\section{Surface supply and Knudsen supply in a narrow hole}

\subsection{Premises and the two currents}

A round hole of diameter $d$ and depth $L\gg d$ is cut into an oxide. Molecules enter from a gas of number density $n_0$ at the mouth. Gas and wall share the temperature $T$. Collisions between gas molecules are left out, every molecule that leaves the wall is emitted diffusely (cosine law), and the side wall neither consumes nor produces molecules. A molecule that hits the wall adsorbs with probability $s$, stays for a mean time $\tau$, and diffuses along the wall with coefficient $D_s$ while it stays. The axial coordinate $z$ runs from the mouth to the bottom, $n(z)$ is the gas density, and $\sigma(z)$ is the number of adsorbed molecules per wall area.

The gas diffusivity follows from single flights. Let $\theta$ be the angle between a flight and the axis, and $\varphi$ the angle between its projection on the cross-section and the inward normal. The flight covers the axial distance $d\cos\varphi\cot\theta$, and diffuse emission gives it the weight $\pi^{-1}\sin^2\theta\cos\varphi\,d\theta\,d\varphi$. Hence
\begin{equation}
\langle z^2\rangle_{\rm flight}
=\frac{d^2}{\pi}\int_{-\pi/2}^{\pi/2}\!\cos^3\varphi\,d\varphi\int_0^{\pi}\!\cos^2\theta\,d\theta
=\frac{2d^2}{3}.
\label{eq:flight}
\end{equation}
The same weight gives a mean flight length $d$. Emitted molecules have a mean inverse speed $1/\bar v$, where $\bar v=\sqrt{8k_BT/\pi m}$ is the mean speed in the gas and $m$ the molecular mass. The mean flight time is therefore $d/\bar v$. Successive flights are independent and have zero mean axial displacement, so that
\begin{equation}
D_K=\frac{\langle z^2\rangle_{\rm flight}}{2d/\bar v}=\frac{d\bar v}{3}.
\end{equation}

At low coverage, local equilibrium balances adsorption and desorption, $s n\bar v/4=\sigma/\tau$. The gas current crosses the area $\pi d^2/4$, and the surface current crosses the perimeter $\pi d$:
\begin{equation}
I_g=-\frac{\pi d^2}{4}\,\frac{d\bar v}{3}\,\frac{dn}{dz},\qquad
I_s=-\pi d\,D_s\,\frac{s\bar v\tau}{4}\,\frac{dn}{dz}.
\end{equation}
Their quotient is
\begin{equation}
\boxed{\;\mathcal R\equiv\frac{I_s}{I_g}=\frac{3sD_s\tau}{d^2}\;}
\label{eq:R}
\end{equation}
which becomes $3D_s\tau/d^2$ for $s=1$.

A second route confirms the factor 3. For exponentially distributed residence times, the mean-square axial displacement during one stay is $\int_0^\infty 2D_st\,e^{-t/\tau}dt/\tau=2D_s\tau$. Each wall collision leads to a stay with probability $s$. Dividing $2sD_s\tau$ by Eq.~(\ref{eq:flight}) reproduces Eq.~(\ref{eq:R}).

\subsection{Dimensional analysis}

In the dilute regime both currents are linear in $dn/dz$, which cancels in the quotient. The remaining variables $D_s,\tau,d,\bar v$ and $s$ contain two dimensions, length and time. They form three dimensionless groups:
\begin{equation}
\mathcal R=f\!\left(\frac{D_s\tau}{d^2},\,\frac{\bar v\tau}{d},\,s\right).
\end{equation}
Equation~(\ref{eq:R}) shows that the second group drops out. The speed sets the gas diffusivity and the rate of adsorption in the same proportion. Molecular mass therefore enters $\mathcal R$ at most through $D_s$, $\tau$ and $s$.

The second group returns in the transient. The ratio of adsorbed to gaseous molecules per length of hole is $\Gamma=s\bar v\tau/d$. For a disturbance of wave number $q$, let $c=4\sigma/d$ be the adsorbed number per hole volume. Then
\begin{align}
\dot n&=-\left(D_Kq^2+\frac{s\bar v}{d}\right)n+\frac{c}{\tau},\\
\dot c&=\frac{s\bar v}{d}\,n-\left(D_sq^2+\frac1\tau\right)c.
\end{align}
As $q\to0$, the slower decay rate approaches the product of the two rates divided by their sum. It has the form $D_{\rm eff}q^2$ with
\begin{equation}
D_{\rm eff}=D_K\frac{1+\mathcal R}{1+\Gamma}.
\label{eq:Deff}
\end{equation}
For $\Gamma\ll1$ this is $D_K(1+\mathcal R)(1-\Gamma+\dots)$. For $\Gamma\gg1$ it is
\begin{equation}
D_{\rm eff}=\left(D_s+\frac{d^2}{3s\tau}\right)\left(1-\frac1\Gamma+\dots\right).
\end{equation}
Since $D_K\mathcal R=\Gamma D_s$, Eq.~(\ref{eq:Deff}) is equivalent to $D_{\rm eff}=(D_K+\Gamma D_s)/(1+\Gamma)$. For $D_s<D_K$, a longer residence at fixed $D_s$ and $s$ thus slows the approach to the steady state while it raises the steady surface current.

\subsection{Diameter}

Let the bottom consume every arriving molecule, so that $n$ and $\sigma$ vanish at $z=L$, and let the wall at the mouth be in equilibrium with the gas. The dilute profiles are then linear. With the crossover diameter
\begin{equation}
d_*=\sqrt{3sD_s\tau},
\end{equation}
the total current is
\begin{equation}
I=\frac{\pi\bar v n_0}{12L}\left(d^3+d_*^2\,d\right).
\label{eq:I}
\end{equation}
The two regimes and their leading corrections are
\begin{equation}
I\propto
\begin{cases}
d^3\left[1+(d_*/d)^2\right], & d\gg d_*,\\
d\,d_*^2\left[1+(d/d_*)^2\right], & d\ll d_*.
\end{cases}
\end{equation}
The local exponent $d\ln I/d\ln d=1+2/(1+\mathcal R)$ passes through 2 at $d=d_*$.

The flux per bottom area, $4I/\pi d^2$, is proportional to $d+d_*^2/d$ at fixed depth. It has its minimum at $d=d_*$. Below this diameter, a narrower hole of the same depth receives more molecules per area. At fixed aspect ratio $L/d$ the flux is proportional to $1+(d_*/d)^2$ and falls monotonically with $d$.

The flux per bottom area, divided by its minimum value, is plotted against $d/d_*$ together with its gas and surface parts, with $L$, $n_0$, $T$ and $d_*$ held fixed. The two parts cross at $d=d_*$, where the total is smallest. The surface part dominates the rise towards narrower holes, and the gas part dominates the rise towards wider ones.

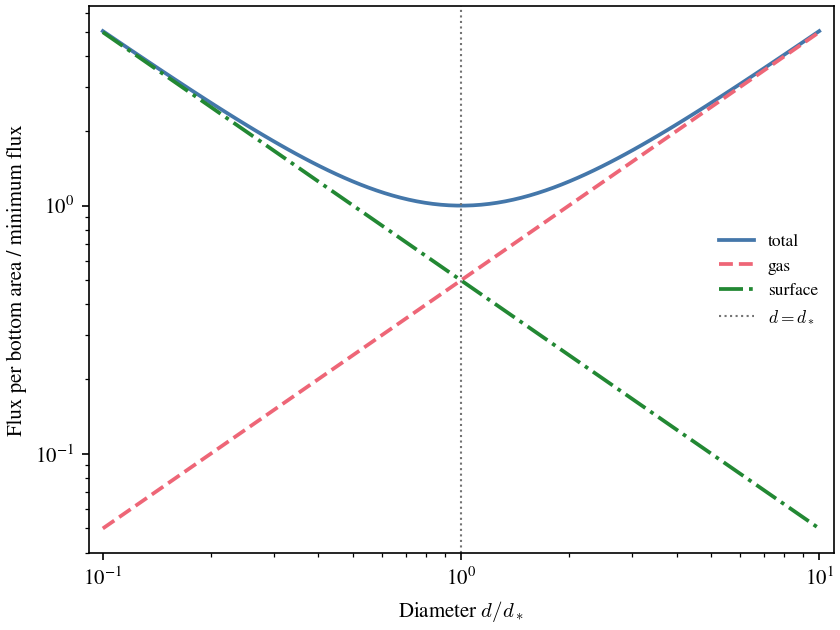

\subsection{Temperature and energies}

Let the molecule hop on a square lattice of spacing $a$ with total hop rate $\nu_h e^{-E_{\rm diff}/k_BT}$, and let it desorb at the rate $\nu_d e^{-E_{\rm des}/k_BT}$. Half of the squared hop length lies along the axis on average, so $D_s=(a^2\nu_h/4)e^{-E_{\rm diff}/k_BT}$. With $\Delta=E_{\rm des}-E_{\rm diff}$,
\begin{equation}
\mathcal R=\mathcal R_\infty e^{\Delta/k_BT},\qquad
\mathcal R_\infty=\frac{3s a^2\nu_h}{4\nu_d d^2}.
\label{eq:RT}
\end{equation}
If $s$, $\nu_h$ and $\nu_d$ do not depend on temperature, neither does $\mathcal R_\infty$.

For $k_BT\gg|\Delta|$ the ratio is $\mathcal R_\infty(1+\Delta/k_BT+\dots)$. For $\Delta>0$ it grows without bound in this dilute model as $T\to0$. If in addition $\mathcal R_\infty<1$, the currents are equal at
\begin{equation}
T_*=\frac{\Delta}{k_B\ln(1/\mathcal R_\infty)}.
\label{eq:Tx}
\end{equation}
Near this point $\ln\mathcal R\simeq-(T-T_*)/w$, with $w=k_BT_*^2/\Delta=T_*/\ln(1/\mathcal R_\infty)$. An increase of $\Delta$ by $k_BT$ multiplies $\mathcal R$ by $e$. For $\Delta<0$ the ratio falls on cooling.

\subsection{Coverage}

Let the wall have $N_0$ sites per area, each holding at most one molecule, with no other interaction. Adsorption then has the probability $s(1-\vartheta)$, where $\vartheta=\sigma/N_0$, and equilibrium gives
\begin{equation}
\vartheta=\frac{Kn}{1+Kn},\qquad K=\frac{s\bar v\tau}{4N_0}.
\end{equation}
Hops to occupied sites are refused. The net hop current between neighbouring sites is proportional to $\vartheta_1(1-\vartheta_2)-\vartheta_2(1-\vartheta_1)=\vartheta_1-\vartheta_2$, so $D_s$ keeps its dilute value. The local current ratio becomes $\mathcal R/(1+Kn)^2$. Averaging each current over the depth, with $n=0$ at the bottom, gives
\begin{equation}
\frac{\overline{I_s}}{\overline{I_g}}
=\frac1{n_0}\int_0^{n_0}\frac{\mathcal R\,dn}{(1+Kn)^2}
=\frac{\mathcal R}{1+Kn_0}.
\label{eq:cov}
\end{equation}
At small $Kn_0$ this is $\mathcal R(1-Kn_0+\dots)$. At large $Kn_0$ it is $(\mathcal R/Kn_0)(1-1/Kn_0+\dots)$, because the mean surface current saturates at $\pi dD_sN_0/L$. The crossover lies at $Kn_0=1$. A dilute ratio $\mathcal R>1$ yields equal mean currents at $Kn_0=\mathcal R-1$.

\subsection{Depth when the surface path is closed at its ends}

Now let the surface current vanish at both ends, while the gas density is held at $n_0$ and $0$ there. The surface current must be fed from the gas inside the hole. Put $w_s=4\sigma/(s\bar v\tau)$, which equals $n$ in equilibrium. The steady dilute balances are
\begin{equation}
D_s\tau\,w_s''=w_s-n,\qquad n''+\mathcal R\,w_s''=0.
\end{equation}
The difference $w_s-n$ therefore obeys $(w_s-n)''=(w_s-n)/\lambda^2$ with
\begin{equation}
\frac1{\lambda^2}=\frac1{D_s\tau}+\frac{3s}{d^2}.
\end{equation}
The local gas diffusion law requires $\lambda\gg d$, hence $D_s\tau\gg d^2$ and $s\ll1$. With $w_s'=0$ at both ends, the total current divided by the gas current without adsorption is
\begin{equation}
\mathcal E=\frac{1+\mathcal R}{1+\mathcal R\,(\tanh x)/x},\qquad x=\frac{L}{2\lambda}.
\label{eq:E}
\end{equation}
Its limits are
\begin{equation}
\mathcal E\simeq
\begin{cases}
1+sL^2/4d^2, & d\ll L\ll\lambda,\\
(1+\mathcal R)(1-2\mathcal R\lambda/L), & L\gg\lambda,\ L\gg2\mathcal R\lambda.
\end{cases}
\end{equation}
For $\mathcal R\gg1$ an intermediate range $2\lambda\ll L\ll2\mathcal R\lambda$ appears, in which $\mathcal E\simeq L/2\lambda$. There the exchange near the ends limits the current. The full enhancement $1+\mathcal R$ requires $L\gg2\mathcal R\lambda$.

\subsection{Numbers for a model of PF$_3$ on oxide}

The hole has $d=$ 100 nm and $L=$ 5000 nm at $T=$ 220 K. The molecular mass is 88 amu and the partial pressure at the mouth is 0.1 Pa. The adsorption parameters are assumed: $E_{\rm des}=$ 0.40 eV, $E_{\rm diff}=$ 0.20 eV, $\nu_h=\nu_d=$ 10 ps$^{-1}$, $a=$ 0.3 nm, $s=$ 1 and $N_0=1/a^2$. The results below belong to this model. The surface path is open at both ends, as in Eq.~(\ref{eq:I}).

The residence time is $\tau=$ 146 $\mu$s and the surface diffusivity is $D_s=$ 5.90 nm$^2$/$\mu$s. Equation~(\ref{eq:R}) gives
\begin{equation}
\mathcal R=0.258.
\end{equation}
The gas carries the larger current. The crossover diameter is $d_*=$ 50.8 nm, and at the given diameter the crossover temperature is $T_*=$ 195 K. Near $T_*$, cooling by $w=$ 16.4 K raises $\mathcal R$ by about a factor $e$.

The coverage parameter is $Kn_0=$ 0.0248, which lowers the depth-averaged ratio to 0.251. It reaches 1 at a partial pressure of 4.03 Pa.

For the transient, Eq.~(\ref{eq:Deff}) gives $D_{\rm eff}=$ 28.8 nm$^2$/$\mu$s. If the bottom is instead closed and inert, the slowest filling mode has $q=\pi/2L$ and the decay time $4L^2/\pi^2D_{\rm eff}=$ 0.352 s.

The dilute ratio from Eq.~(\ref{eq:RT}) varies with diameter and temperature as follows; the last row gives $T_*$.

\begin{center}
\begin{tabular}{lccc}
\hline
 & $d=$ 30 nm & $d=$ 100 nm & $d=$ 300 nm\\
\hline
$\mathcal R$ at 180 K & 29.8 & 2.69 & 0.298\\
$\mathcal R$ at 200 K & 8.22 & 0.740 & 0.0822\\
$\mathcal R$ at 240 K & 1.19 & 0.107 & 0.0119\\
$T_*$ (K) & 244 & 195 & 165\\
\hline
\end{tabular}
\end{center}

Along each row $\mathcal R$ scales as $d^{-2}$. Down each column it follows $e^{\Delta/k_BT}$, so a wider hole needs a lower temperature for equal surface and gas currents.